\section*{Question}

In a bulk polar insulator, the macroscopic electric field of a longitudinal optical (LO) phonon lifts it above the transverse optical (TO) phonon by an amount that stays finite as $q\to0$. I would like the corresponding result for a single diatomic hexagonal layer, say hBN on SiO$_2$. Does the splitting survive at $\Gamma$? How does it depend on the wavevector, and why should the substrate enter through the average of two permittivities? Can this be derived in two ways that do not lean on each other, and what does each way assume?

\section*{Answer}

The splitting vanishes at $\Gamma$ and opens linearly in $q=|\mathbf q|$:
\begin{equation}
\omega_{\rm LO}^2-\omega_{\rm TO}^2=\frac{Z^2e^2}{2\varepsilon_0\bar\varepsilon A\mu}\,\frac{q}{1+r_{\rm eff}q},
\qquad
\bar\varepsilon=\frac{\varepsilon_1+\varepsilon_2}{2},
\qquad
r_{\rm eff}=\frac{\chi}{2\bar\varepsilon}.
\label{eq:main}
\end{equation}
The first derivation below solves a continuum boundary-value problem. The second sums dipole interactions over the lattice in real space.

\subsection*{Conventions}

Units are SI and $e>0$. The layer is a sheet at $z=0$ with lattice constant $a$ and cell area $A=\sqrt3a^2/2$. Its two atoms $\kappa=1,2$ have masses $M_\kappa$ and reduced mass $\mu$. The half-spaces above and below have relative permittivities $\varepsilon_1$ and $\varepsilon_2$. Fields are electrostatic. The displacements $\mathbf u_\kappa$ lie in the plane and vary as $e^{i(\mathbf q\cdot\mathbf r-\omega t)}$, and $j,k$ label in-plane Cartesian components.

The Born charges $Z_\kappa$ and the clamped-ion sheet susceptibility $\chi$, a length, are defined through the dipole moment per area,
\begin{equation}
P_j=\frac eA\sum_{\kappa,k}Z_{\kappa,jk}\,u_{\kappa k}+\varepsilon_0\chi E_j ,
\label{eq:P}
\end{equation}
where $\mathbf E$ is the macroscopic in-plane field at the sheet. The threefold axis and the vertical mirror planes make these tensors isotropic in the plane. A rigid translation of the neutral layer produces no polarization, so $Z_{1,jk}=-Z_{2,jk}=Z\delta_{jk}$.

\subsection*{Route 1: electrostatics of a polarizable sheet}

Away from the sheet the potential obeys Laplace's equation. The solution that is continuous at $z=0$ and decays on both sides is
\begin{equation}
\phi=\phi_0\,e^{i\mathbf q\cdot\mathbf r-q|z|},
\qquad
\mathbf E=-i\mathbf q\,\phi_0 .
\end{equation}
The sheet carries the bound charge $\sigma=-i\mathbf q\cdot\mathbf P$. With $(\mathbf q\cdot Z_\kappa)_k=\sum_jq_jZ_{\kappa,jk}$, Eq.~\eqref{eq:P} gives
\begin{equation}
\sigma=\sigma_{\rm ion}-\varepsilon_0\chi q^2\phi_0,
\qquad
\sigma_{\rm ion}=-\frac{ie}{A}\sum_{\kappa,k}(\mathbf q\cdot Z_\kappa)_k\,u_{\kappa k}.
\end{equation}
The normal displacement field is $\varepsilon_0\varepsilon_1q\phi_0$ just above the sheet and $-\varepsilon_0\varepsilon_2q\phi_0$ just below it. Gauss's law equates the jump to $\sigma$:
\begin{equation}
\varepsilon_0(\varepsilon_1+\varepsilon_2)\,q\,\phi_0=\sigma
\quad\Longrightarrow\quad
\phi_0=\frac{\sigma_{\rm ion}}{2\varepsilon_0\bar\varepsilon\,q\,(1+r_{\rm eff}q)} .
\end{equation}
The arithmetic mean appears because the two half-spaces share one potential and their fluxes add.

The first term of Eq.~\eqref{eq:P} corresponds to a coupling energy $-e\sum E_jZ_{\kappa,jk}u_{\kappa k}$ per cell. The field therefore exerts the force
\begin{equation}
F_{\kappa k}=e\sum_jE_jZ_{\kappa,jk}=-ie\,(\mathbf q\cdot Z_\kappa)_k\,\phi_0 .
\end{equation}
Inserting $\phi_0$ and writing $F=-C^{\rm NA}u$ identifies the nonanalytic force constants,
\begin{equation}
C^{\rm NA}_{\kappa j,\kappa'k}(\mathbf q)=\frac{e^2}{2\varepsilon_0\bar\varepsilon A}\,
\frac{(\mathbf q\cdot Z_\kappa)_j\,(\mathbf q\cdot Z_{\kappa'})_k}{q\,(1+r_{\rm eff}q)} .
\label{eq:CNA}
\end{equation}
The numerator is of order $q^2$ and the denominator of order $q$, so $C^{\rm NA}$ tends to zero in every direction.

Take the remaining, short-range force constants at their $\mathbf q=0$ values. By symmetry they form an isotropic spring acting on $\mathbf w=\mathbf u_1-\mathbf u_2$, whose stiffness we call $\mu\omega_{\rm TO}^2$. The electric forces on the two atoms are $\pm Ze\mathbf E$, so the centre of mass decouples. Dividing each equation of motion by its mass and subtracting gives
\begin{equation}
\mu\omega^2\mathbf w=\mu\omega_{\rm TO}^2\mathbf w
+\frac{Z^2e^2}{2\varepsilon_0\bar\varepsilon A}\,\frac{q}{1+r_{\rm eff}q}\,
\hat{\mathbf q}\,(\hat{\mathbf q}\cdot\mathbf w).
\end{equation}
For $\mathbf w\perp\mathbf q$ the frequency is $\omega_{\rm TO}$. For $\mathbf w\parallel\mathbf q$ it is the $\omega_{\rm LO}$ of Eq.~\eqref{eq:main}.

\subsection*{Route 2: a lattice of point dipoles}

Give each site $\mathbf R$ of the triangular Bravais lattice an oscillator $\mathbf w_{\mathbf R}$ with mass $\mu$, bare stiffness $K$ and bare charge $\zeta e$. Add a massless electronic dipole $\mathbf s_{\mathbf R}$ with bare polarizability $\alpha_0$. The total dipole of the site is $\mathbf p_{\mathbf R}=\zeta e\,\mathbf w_{\mathbf R}+\mathbf s_{\mathbf R}$.

A point charge $Q$ in the interface has a radial field: such a field has no normal component at $z=0$ and meets both matching conditions. The flux through two hemispheres gives $2\pi r^2\varepsilon_0(\varepsilon_1+\varepsilon_2)E=Q$, so the potential is $Q/(4\pi\varepsilon_0\bar\varepsilon r)$. Differentiating twice gives the interaction $T$ of in-plane dipoles, and the energy is
\begin{equation}
\begin{aligned}
U&=\sum_{\mathbf R}\left(\frac K2w_{\mathbf R}^2+\frac{s_{\mathbf R}^2}{2\alpha_0}\right)
+\frac12\sum_{\mathbf R\ne\mathbf R'}\mathbf p_{\mathbf R}\cdot T(\mathbf R-\mathbf R')\,\mathbf p_{\mathbf R'},\\
T_{jk}(\mathbf R)&=\frac{\delta_{jk}-3\hat R_j\hat R_k}{4\pi\varepsilon_0\bar\varepsilon R^3}.
\end{aligned}
\end{equation}
A wave of wavevector $\mathbf q$ feels the lattice sum $\tilde T(\mathbf q)=\sum_{\mathbf R\ne0}T(\mathbf R)\cos(\mathbf q\cdot\mathbf R)$.

\paragraph{The zone centre.}
In two dimensions $\sum R^{-3}$ converges. The series for $\tilde T$ thus converges uniformly, and $\tilde T$ is continuous at $\mathbf q=0$. Sixfold symmetry averages $\hat R_j\hat R_k$ to $\delta_{jk}/2$ on each shell of neighbours, so
\begin{equation}
\tilde T_{jk}(0)=\lambda_0\delta_{jk},
\qquad
\lambda_0=-\frac{1}{8\pi\varepsilon_0\bar\varepsilon}\sum_{\mathbf R\ne0}\frac1{R^3}.
\end{equation}
Continuity and isotropy together prove the degeneracy at $\Gamma$.

\paragraph{The linear term.}
In $\tilde T(\mathbf q)-\tilde T(0)$ put $\mathbf x=q\mathbf R$. The points $\mathbf x$ form a mesh of cell area $q^2A$. The summand is bounded by a constant times $\min(x^{-1},x^{-3})$, which is integrable over the plane, so the Riemann sum tends to an integral as $qa\to0$. With $\varphi$ the angle between $\mathbf x$ and $\mathbf q$,
\begin{equation}
\tilde T_{jk}(\mathbf q)-\lambda_0\delta_{jk}
=\frac{q}{4\pi\varepsilon_0\bar\varepsilon A}
\int_0^{2\pi}\!d\varphi\,(\delta_{jk}-3\hat x_j\hat x_k)
\int_0^\infty\!dx\,\frac{\cos(x\cos\varphi)-1}{x^2}+o(q).
\end{equation}
Integration by parts turns the radial integral into Dirichlet's integral, with the value $-\frac\pi2|\cos\varphi|$. The longitudinal and transverse angular integrals are then
\begin{equation}
\begin{aligned}
-\frac\pi2\int_0^{2\pi}|\cos\varphi|\,(1-3\cos^2\varphi)\,d\varphi&=-\frac\pi2(4-8)=2\pi,\\
-\frac\pi2\int_0^{2\pi}|\cos\varphi|\,(1-3\sin^2\varphi)\,d\varphi&=-\frac\pi2(4-4)=0 .
\end{aligned}
\end{equation}
The mixed component is odd in $\varphi$ and integrates to zero. Dropping the remainder $o(q)$, the eigenvalues of $\tilde T$ are
\begin{equation}
\lambda_{\rm T}=\lambda_0,
\qquad
\lambda_{\rm L}=\lambda_0+v,
\qquad
v=\frac{q}{2\varepsilon_0\bar\varepsilon A}.
\end{equation}

\paragraph{The frequencies.}
A normalized standing wave polarized along an eigenvector with eigenvalue $\lambda$ has the energy
\begin{equation}
U=\frac K2w^2+\frac{s^2}{2\alpha_0}+\frac\lambda2(\zeta e\,w+s)^2 .
\end{equation}
For $1+\alpha_0\lambda>0$ the massless dipole settles at the minimum, $s=-\alpha_0\lambda p$. Hence $p=\zeta e\,w/(1+\alpha_0\lambda)$ and
\begin{equation}
\mu\omega^2=K+\frac{\zeta^2e^2\lambda}{1+\alpha_0\lambda}.
\end{equation}
Subtracting the transverse value from the longitudinal one leaves
\begin{equation}
\mu\,(\omega_{\rm LO}^2-\omega_{\rm TO}^2)
=\frac{\zeta^2e^2\,v}{(1+\alpha_0\lambda_0)(1+\alpha_0\lambda_0+\alpha_0v)} .
\label{eq:bare}
\end{equation}

To eliminate the bare parameters, impose a uniform displacement and a uniform field $E$. Then $s=\alpha_0(E-\lambda_0p)$, so $p=(\zeta e\,w+\alpha_0E)/(1+\alpha_0\lambda_0)$. Comparing $p/A$ with the definition \eqref{eq:P} gives
\begin{equation}
Z=\frac{\zeta}{1+\alpha_0\lambda_0},
\qquad
\varepsilon_0\chi A=\frac{\alpha_0}{1+\alpha_0\lambda_0}.
\label{eq:dressed}
\end{equation}
The right side of Eq.~\eqref{eq:bare} becomes $Z^2e^2v/(1+\varepsilon_0\chi Av)$. Since $\varepsilon_0\chi Av=r_{\rm eff}q$, this is again Eq.~\eqref{eq:main}.

\subsection*{Slope and saturation}

Expanding the square root of $\omega_{\rm LO}^2$ at small $q$ shows that the LO branch is a cone with its tip on the TO branch:
\begin{equation}
\omega_{\rm LO}=\omega_{\rm TO}+c_{\rm LO}\,q+O(q^2),
\qquad
c_{\rm LO}=\frac{Z^2e^2}{4\varepsilon_0\bar\varepsilon A\mu\,\omega_{\rm TO}} .
\label{eq:slope}
\end{equation}
In Gaussian units, with $\chi=4\pi\alpha_\parallel$, the slope reads $\pi Z^2e^2/(\bar\varepsilon A\mu\omega_{\rm TO})$ and $r_{\rm eff}=2\pi\alpha_\parallel/\bar\varepsilon$.

For $r_{\rm eff}q\gg1$ the factor $\bar\varepsilon$ cancels, and $\omega_{\rm LO}^2-\omega_{\rm TO}^2$ saturates at
\begin{equation}
\Delta_\infty=\frac{Z^2e^2}{\varepsilon_0\chi A\mu}.
\end{equation}
At finite $q$ it reaches the fraction $r_{\rm eff}q/(1+r_{\rm eff}q)$ of this plateau.

For the bulk counterpart, stack sheets with the same $Z$ and $\chi$ in vacuum at spacing $d$ and let them move in phase, with $qd\ll1$. Gauss's law for the longitudinal wave is $\varepsilon_0E+P/d=0$, so $E=-Zew/[\varepsilon_0A(d+\chi)]$. The force $ZeE$ then raises $\omega^2$ by
\begin{equation}
\Delta_{\rm bulk}=\frac{Z^2e^2}{\varepsilon_0(d+\chi)A\mu}=\frac{\Delta_\infty}{1+d/\chi}.
\end{equation}
The plateau therefore approaches the bulk value when $\chi\gg d$.

\subsection*{A model of hBN on an oxide}

Take the masses 10.81 and 14.007 amu. Assume the model parameters $a$ = 0.25 nm, $Z$ = 2.7, $\chi$ = 1.6 nm and $\hbar\omega_{\rm TO}$ = 170 meV, the same with and without the substrate. Put vacuum above the layer and represent SiO$_2$ by an assumed $\varepsilon_2$ = 2, so that $\bar\varepsilon$ = 1.50.

In this model the substrate lowers $\hbar c_{\rm LO}$ from 24.6 to 16.4 meV\,nm, and $r_{\rm eff}$ from 0.800 to 0.533 nm. Equation~\eqref{eq:main} gives the following splittings $\hbar(\omega_{\rm LO}-\omega_{\rm TO})$ in meV; the last column is the linear term of Eq.~\eqref{eq:slope}.

\begin{center}
\begin{tabular}{cccc}
\hline
$q$ (nm$^{-1}$) & free-standing & supported & supported, linear term\\
\hline
0.02 & 0.483 & 0.324 & 0.327\\
0.1 & 2.26 & 1.55 & 1.64\\
0.5 & 8.55 & 6.34 & 8.19\\
\hline
\end{tabular}
\end{center}

Both cases share a plateau that corresponds to a splitting of 28.3 meV. In the last row, where $qa$ = 0.125, the supported layer has reached the fraction 0.21 of $\Delta_\infty$.

The free-standing layer ($\bar\varepsilon=1$) and the supported one ($\bar\varepsilon$ = 1.50) are compared in the figure, which shows the splitting from Eq.~\eqref{eq:main} and its linear term $\hbar c_{\rm LO}q$ for each, at the same $Z$, $\chi$ and $\omega_{\rm TO}$. Both splittings vanish at $\Gamma$, and the substrate reduces the initial slope by the factor $\bar\varepsilon$. As the sheet's own screening sets in, the curves bend below their tangents, but over the range shown they stay under half of the common plateau of 28.3 meV.

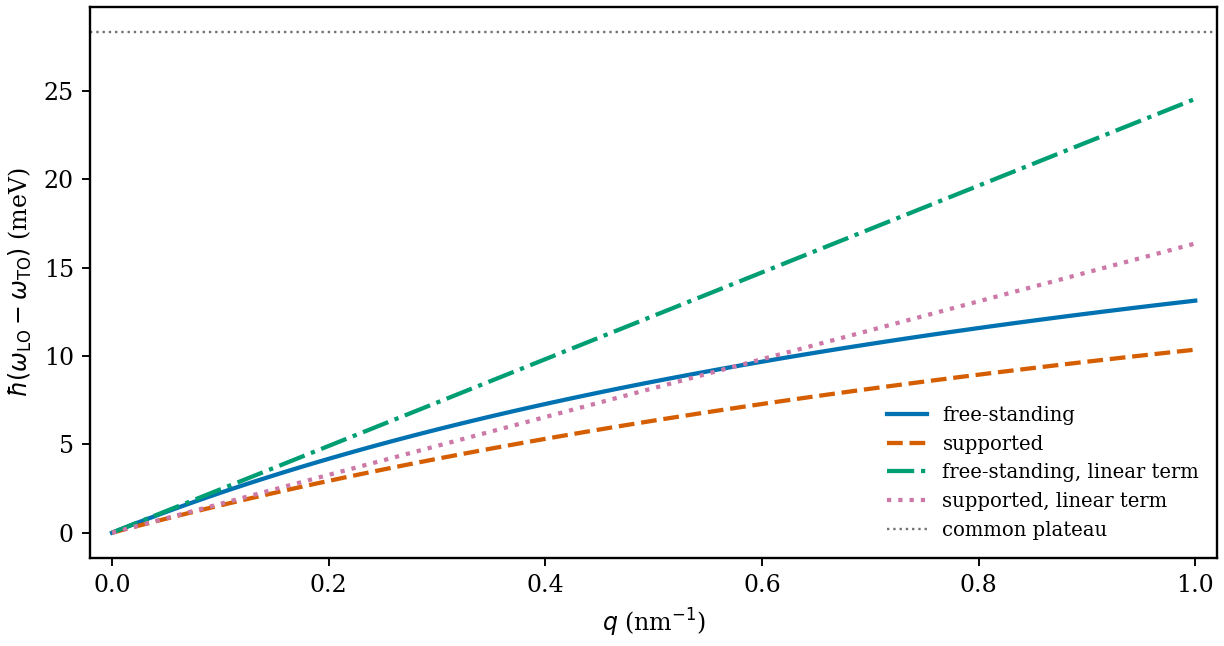

\subsection*{What each route assumes}

\paragraph{Both routes} take a harmonic, insulating sheet of zero thickness with in-plane dipoles, and electrons that follow the ions instantaneously. The half-spaces touch the sheet and have real, local, frequency-independent permittivities. The electrostatic and long-wavelength premises together require
\begin{equation}
\frac{\omega}{c}\sqrt{\max(\varepsilon_1,\varepsilon_2)}\ll q\ll\frac1a ,
\end{equation}
with $c$ the speed of light, so the limit $q\to0$ is that of the electrostatic theory. For the supported model at $\omega_{\rm TO}$, the lower bound is the inverse of 821 nm. The plateau lies inside this window if $r_{\rm eff}\gg a$.

\paragraph{Route 1} assumes the local constitutive law \eqref{eq:P}, with $Z_\kappa$, $\chi$ and the short-range force constants independent of $\mathbf q$. It takes them as inputs and needs no model of the charge inside a cell. Equation~\eqref{eq:CNA} holds for any number of atoms and any Born tensors, provided $\chi$ is isotropic.

\paragraph{Route 2} assumes one point dipole per cell, on-site springs, cell centres of mass at rest, and stability: $1+\alpha_0\lambda_0>0$ and $\omega_{\rm TO}^2>0$. Dropping the remainder $o(q)$ while keeping all orders of $r_{\rm eff}q$ amounts to the limit $qa\to0$ at fixed $r_{\rm eff}q$. This route derives the constitutive law, with the local field contained in Eq.~\eqref{eq:dressed}. Because $\lambda_0$ depends on $\bar\varepsilon$, the $Z$, $\chi$ and $\omega_{\rm TO}$ that enter Eq.~\eqref{eq:main} are those of the layer in its environment, and holding them fixed in the table is an additional premise of that model.